## Premises and conventions

A group-V donor binds one electron of spin $S=\tfrac12$ to a nucleus of spin $I\ge\tfrac12$. The derivation rests on these premises:

1. The hyperfine coupling is isotropic, with a constant $A>0$ that has the dimension of energy. Spin operators are dimensionless.
2. The electron $g$ factor is isotropic and positive, and the electron Zeeman energy is $+g\mu_B\mathbf B\cdot\mathbf S$.
3. The nuclear Zeeman energy is neglected, both in the static field and in the driving field.
4. The orbital state of the donor electron is fixed, so $A$ and $g$ do not depend on the field.

With the static field $B\ge 0$ along $z$, the Hamiltonian is

$$H=A\,\mathbf I\cdot\mathbf S+g\mu_B B\,S_z .$$

The states $|m_S,m_I\rangle$ span $2(2I+1)$ dimensions. The arrows $\uparrow,\downarrow$ denote $m_S=\pm\tfrac12$. The following abbreviations are used throughout:

$$n=I+\tfrac12,\qquad W=An,\qquad x=\frac{g\mu_B B}{W}=\frac{2g\mu_B B}{A(2I+1)} .$$

## Reduction to two-by-two blocks

The ladder operators give

$$\mathbf I\cdot\mathbf S=I_zS_z+\tfrac12\left(I_+S_-+I_-S_+\right).$$

Each term conserves $m=m_S+m_I$, and so does $S_z$. The Hamiltonian therefore splits into blocks of fixed $m$.

For $|m|\le I-\tfrac12$ a block contains two states, $|\uparrow,m-\tfrac12\rangle$ and $|\downarrow,m+\tfrac12\rangle$. Their diagonal elements are

$$H_{\uparrow\uparrow}=\frac A2\left(m-\tfrac12\right)+\frac{g\mu_BB}{2},\qquad
H_{\downarrow\downarrow}=-\frac A2\left(m+\tfrac12\right)-\frac{g\mu_BB}{2}.$$

The ladder operator $I_+$ takes $m_I=m-\tfrac12$ to $m_I=m+\tfrac12$, so the off-diagonal element is

$$H_{\downarrow\uparrow}=\frac A2\sqrt{I(I+1)-\left(m-\tfrac12\right)\left(m+\tfrac12\right)}=\frac A2\sqrt{n^2-m^2}.$$

The last step uses $I(I+1)+\tfrac14=n^2$.

The mean of the diagonal elements is $-A/4$, and half their difference is $(Am+g\mu_BB)/2$. Define

$$c_m=\frac mn,\qquad k_m=\sqrt{1-c_m^2}>0 .$$

Then $Am+g\mu_BB=W(x+c_m)$ and $A\sqrt{n^2-m^2}=Wk_m$. The block becomes

$$H_m=-\frac A4\,\mathbf 1+\frac W2\begin{pmatrix}x+c_m&k_m\\k_m&-(x+c_m)\end{pmatrix}.$$

## Breit–Rabi levels

The traceless matrix in $H_m$ has the square $R_m^2\,\mathbf 1$, with

$$R_m(x)=\sqrt{(x+c_m)^2+k_m^2}=\sqrt{1+2c_mx+x^2}.$$

Its eigenvalues are $\pm R_m$. Inserting $W=A(2I+1)/2$ and $c_m=2m/(2I+1)$ gives the levels

$$E_\pm(m)=-\frac A4\pm\frac{A(2I+1)}4\sqrt{1+\frac{4mx}{2I+1}+x^2}.$$

The two remaining blocks, $m=\pm n$, contain one state each. These stretched states are $|\uparrow,I\rangle$ and $|\downarrow,-I\rangle$, with energies

$$E(\pm n)=\frac{AI}2\pm\frac{g\mu_BB}2=-\frac A4+\frac W2(1\pm x).$$

For $m=n$ this is the upper-sign formula. For $m=-n$ the square root equals $|1-x|$, so the state follows the upper sign for $x<1$ and the lower sign for $x>1$. Its energy is linear in $B$ throughout.

At $B=0$ every $R_m$ equals 1. The levels merge into two multiplets at $AI/2$ and $-A(I+1)/2$, separated by $W$.

The eigenvectors follow from an angle $\beta_m$ between $0$ and $\pi$, defined by

$$\cos\beta_m=\frac{x+c_m}{R_m},\qquad \sin\beta_m=\frac{k_m}{R_m}.$$

With these definitions,

$$|+,m\rangle=\cos\tfrac{\beta_m}2\,|\uparrow,m-\tfrac12\rangle+\sin\tfrac{\beta_m}2\,|\downarrow,m+\tfrac12\rangle,$$

$$|-,m\rangle=-\sin\tfrac{\beta_m}2\,|\uparrow,m-\tfrac12\rangle+\cos\tfrac{\beta_m}2\,|\downarrow,m+\tfrac12\rangle.$$

## The clock condition

A transition between levels $a$ and $b$ has the frequency $\nu=|E_a-E_b|/h$. A small change $\delta B$ along the static field shifts it by

$$\delta\nu=\frac{d\nu}{dB}\,\delta B+\frac12\frac{d^2\nu}{dB^2}\,\delta B^2+\dots$$

The first-order term vanishes when the two levels have equal slopes in $B$. A field at which this happens is called a clock field.

Transverse changes add no first-order shift at $B>0$. The Hamiltonian is isotropic, so its energies depend on $|\mathbf B|$, and a transverse change alters $|\mathbf B|$ in second order.

For the two-state blocks, put

$$t_m=\frac{x+c_m}{k_m},\qquad \frac{dR_m}{dx}=\frac{x+c_m}{R_m}=\frac{t_m}{\sqrt{1+t_m^2}} .$$

This slope is an odd, strictly increasing function of $t_m$, and it lies strictly between $-1$ and $1$ at finite field. In the same unit, $W/2$ per unit of $x$, the stretched states have slopes $+1$ and $-1$. A stretched state thus shares its slope with no other state, and both members of a clock pair satisfy $|m|\le I-\tfrac12$.

For such a pair $m_1,m_2$, write $c_{m_i}=\sin\alpha_i$ and $k_{m_i}=\cos\alpha_i$, with $|\alpha_i|<\pi/2$. Let

$$\sigma=\frac{\alpha_1+\alpha_2}2,\qquad \delta=\frac{\alpha_1-\alpha_2}2 .$$

The subscripts 1 and 2 on $R$, $t$ and $\beta$ refer to the same pair.

## Transitions between opposite branches

The levels $E_+(m_1)$ and $E_-(m_2)$ are separated by

$$h\nu=\frac W2(R_1+R_2).$$

Exchanging $m_1$ and $m_2$ leaves this expression unchanged. For $m_1\ne m_2$ there are therefore two transitions with the same frequency at every field.

Equal level slopes require $dR_1/dx=-dR_2/dx$. Since the slope function is odd and strictly increasing, this means $t_1=-t_2$:

$$(x+\sin\alpha_1)\cos\alpha_2+(x+\sin\alpha_2)\cos\alpha_1=0 .$$

Solving for $x$ gives

$$x_{\rm opp}=-\frac{\sin(\alpha_1+\alpha_2)}{\cos\alpha_1+\cos\alpha_2}
=-\frac{2\sin\sigma\cos\sigma}{2\cos\sigma\cos\delta}=-\frac{\sin\sigma}{\cos\delta}.$$

The cancellation is allowed because $|\sigma|<\pi/2$. A positive field requires $\sigma<0$, which is equivalent to $m_1+m_2<0$. Moreover,

$$|\sigma|+|\delta|=\max(|\alpha_1|,|\alpha_2|)<\frac\pi2,$$

so $|\sin\sigma|<\cos\delta$ and $|x_{\rm opp}|<1$.

The frequency at the clock field follows by inserting $\alpha_1=\sigma+\delta$:

$$x_{\rm opp}+\sin\alpha_1=\frac{\sin\delta\,(\cos\sigma\cos\delta-\sin\sigma\sin\delta)}{\cos\delta}=\tan\delta\,\cos\alpha_1 .$$

Hence $t_1=\tan\delta$ and $t_2=-\tan\delta$. Because $R_i=\cos\alpha_i\sqrt{1+t_i^2}$, this gives $R_i=\cos\alpha_i/\cos\delta$. The sum is $R_1+R_2=2\cos\sigma$, and

$$h\nu_{\rm opp}=W\cos\sigma .$$

The curvature uses $d^2R_i/dx^2=\cos^2\alpha_i/R_i^3$. At the clock field,

$$\frac{d^2(R_1+R_2)}{dx^2}=\cos^3\delta\left(\frac1{\cos\alpha_1}+\frac1{\cos\alpha_2}\right)=2C,\qquad
C=\frac{\cos\sigma\cos^4\delta}{\cos\alpha_1\cos\alpha_2}>0 .$$

The frequency has a minimum there. With $\delta x=g\mu_B\,\delta B/W$, the leading shift is

$$h\,\delta\nu=\frac W2\,C\,(\delta x)^2=\frac{C\,(g\mu_B\,\delta B)^2}{2W}.$$

The case $m_1=m_2=m$ has $\delta=0$ and $\sigma=\alpha_1$. Its clock field is $x=-c_m$, with $h\nu=Wk_m$.

## Transitions within one branch

Two levels of the same branch, with $m_1>m_2$, are separated by $h\nu=(W/2)(R_1-R_2)$ at positive field. The difference is positive because $R_1^2-R_2^2=2x(c_{m_1}-c_{m_2})>0$. The upper and lower branches give the same frequency.

Equal slopes now require $t_1=t_2$, or

$$x(\cos\alpha_2-\cos\alpha_1)=\sin(\alpha_2-\alpha_1).$$

The sum formulas turn this into $2x\sin\sigma\sin\delta=-2\sin\delta\cos\delta$. Here $\delta>0$, so

$$x_{\rm same}=-\frac{\cos\delta}{\sin\sigma}=\frac1{x_{\rm opp}}\qquad(\sigma\ne0).$$

For $\sigma=0$ there is no finite solution. A positive solution again requires $m_1+m_2<0$, and then $x_{\rm same}>1$. The two clock fields of a pair are reciprocal in the scaled variable $x$.

Substitution as before yields

$$x_{\rm same}+\sin\alpha_i=-\cot\sigma\,\cos\alpha_i,\qquad R_i=\frac{\cos\alpha_i}{|\sin\sigma|}.$$

For $\sigma<0$ and $\delta>0$, $\cos\alpha_1-\cos\alpha_2=2|\sin\sigma|\sin\delta$. The clock frequency is therefore

$$h\nu_{\rm same}=W\sin\delta .$$

The second derivative is

$$\frac{d^2(R_1-R_2)}{dx^2}=|\sin\sigma|^3\left(\frac1{\cos\alpha_1}-\frac1{\cos\alpha_2}\right)
=-\frac{2\sin^4\sigma\,\sin\delta}{\cos\alpha_1\cos\alpha_2}<0,$$

so the frequency has a maximum at this clock field.

## Matrix elements at the clock fields

A driving field perpendicular to $z$ couples through $S_x=(S_++S_-)/2$ and changes $m$ by one. Take $m_1=m$ and $m_2=m-1$. The operator $S_+$ turns $|\downarrow,m-\tfrac12\rangle$ into $|\uparrow,m-\tfrac12\rangle$, so the eigenvectors give

$$\langle+,m|S_+|-,m-1\rangle=\cos\tfrac{\beta_1}2\cos\tfrac{\beta_2}2,\qquad
\langle-,m|S_+|+,m-1\rangle=-\sin\tfrac{\beta_1}2\sin\tfrac{\beta_2}2 .$$

At $x_{\rm opp}$ the slopes satisfy $\cos\beta_2=-\cos\beta_1$, hence $\beta_2=\pi-\beta_1$. Both elements then have the magnitude

$$\tfrac12\sin\beta_1=\frac{\cos\alpha_1}{2R_1}=\tfrac12\cos\delta .$$

Within a branch, the corresponding elements are

$$\langle+,m|S_+|+,m-1\rangle=\cos\tfrac{\beta_1}2\sin\tfrac{\beta_2}2,\qquad
\langle-,m|S_+|-,m-1\rangle=-\sin\tfrac{\beta_1}2\cos\tfrac{\beta_2}2 .$$

At $x_{\rm same}$, $\beta_1=\beta_2$, and both magnitudes equal $\tfrac12|\sin\sigma|$. All these transitions are thus allowed at their clock fields.

For $m_1=m_2$, a driving field along $z$ couples the branches with $\langle+,m|S_z|-,m\rangle=-\tfrac12\sin\beta_m$. Its magnitude is $\tfrac12$ at $x=-c_m$, where $R_m=k_m$.

## Numerical illustration: bismuth-209 donors in silicon

The nuclear spin is $I=9/2$, so $n=5$ and $c_m=m/5$. The model uses an assumed hyperfine constant $A/h=$ 1.5 GHz and an assumed $g=$ 2. The numbers below are results of this model.

The frequency scale is $W/h=$ 7.50 GHz, and $x=1$ corresponds to the field

$$B_0=\frac{W}{g\mu_B},\qquad B_0=\text{268 mT}.$$

Transitions with $|\Delta m|=1$ and a positive clock field require $m_1=m$ and $m_2=m-1$ with $2m-1<0$ and $m-1\ge-4$. This leaves four pairs. Their fields are $B_0x_{\rm opp}$ and $B_0x_{\rm same}$.

| $m_1,\,m_2$ | $B_{\rm opp}$ (mT) | $\nu_{\rm opp}$ (GHz) | $B_{\rm same}$ (T) | $\nu_{\rm same}$ (GHz) |
|---|---:|---:|---:|---:|
| $0,\,-1$ | 27.1 | 7.46 | 2.65 | 0.754 |
| $-1,\,-2$ | 81.3 | 7.15 | 0.883 | 0.787 |
| $-2,\,-3$ | 136 | 6.48 | 0.529 | 0.868 |
| $-3,\,-4$ | 191 | 5.30 | 0.375 | 1.06 |

For the pair $-1,-2$ between opposite branches, the angles are $\sigma=$ −0.306 rad and $\delta=$ 0.105 rad, which give $x_{\rm opp}=$ 0.303 and $C=$ 1.04. A field offset of 0.1 mT from the clock field raises the frequency by

$$\delta\nu=\frac{C\,(g\mu_B\,\delta B)^2}{2hW},\qquad \delta\nu=\text{542 Hz}.$$

An electron spin with the same $g$ and $A=0$ has the frequency $g\mu_BB/h$. The same offset shifts it by 2.80 MHz, more than a thousand times the shift at the clock field.

The plot below shows the frequencies of the four pairs between opposite branches against the static field, for $A/h=$ 1.5 GHz and $g=$ 2. Each curve has its minimum at the marked clock field $B_{\rm opp}$, where the first-order shift vanishes. As $m_1+m_2$ becomes more negative, the minimum moves to higher field and lower frequency.

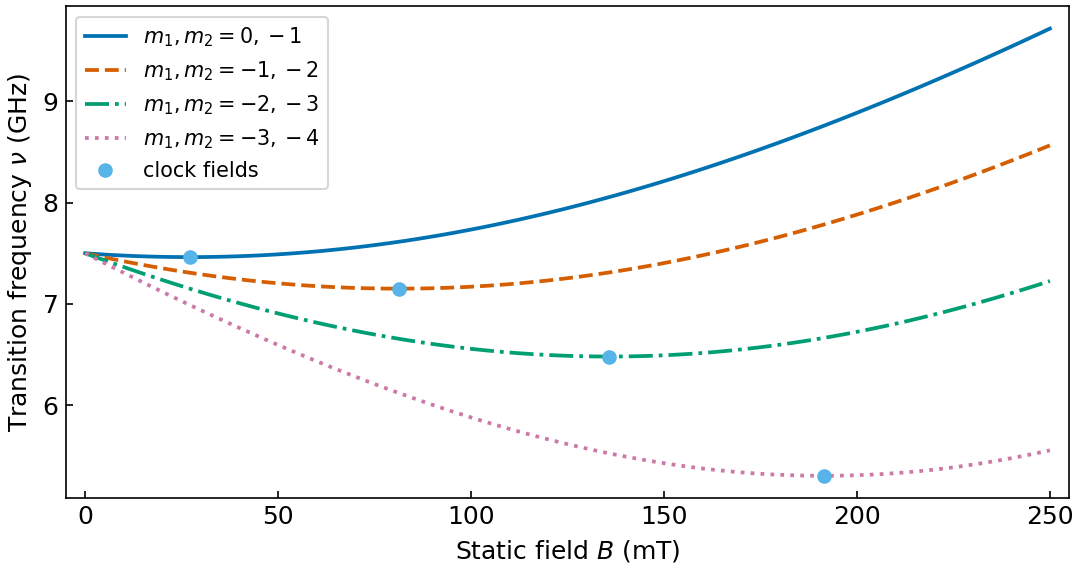

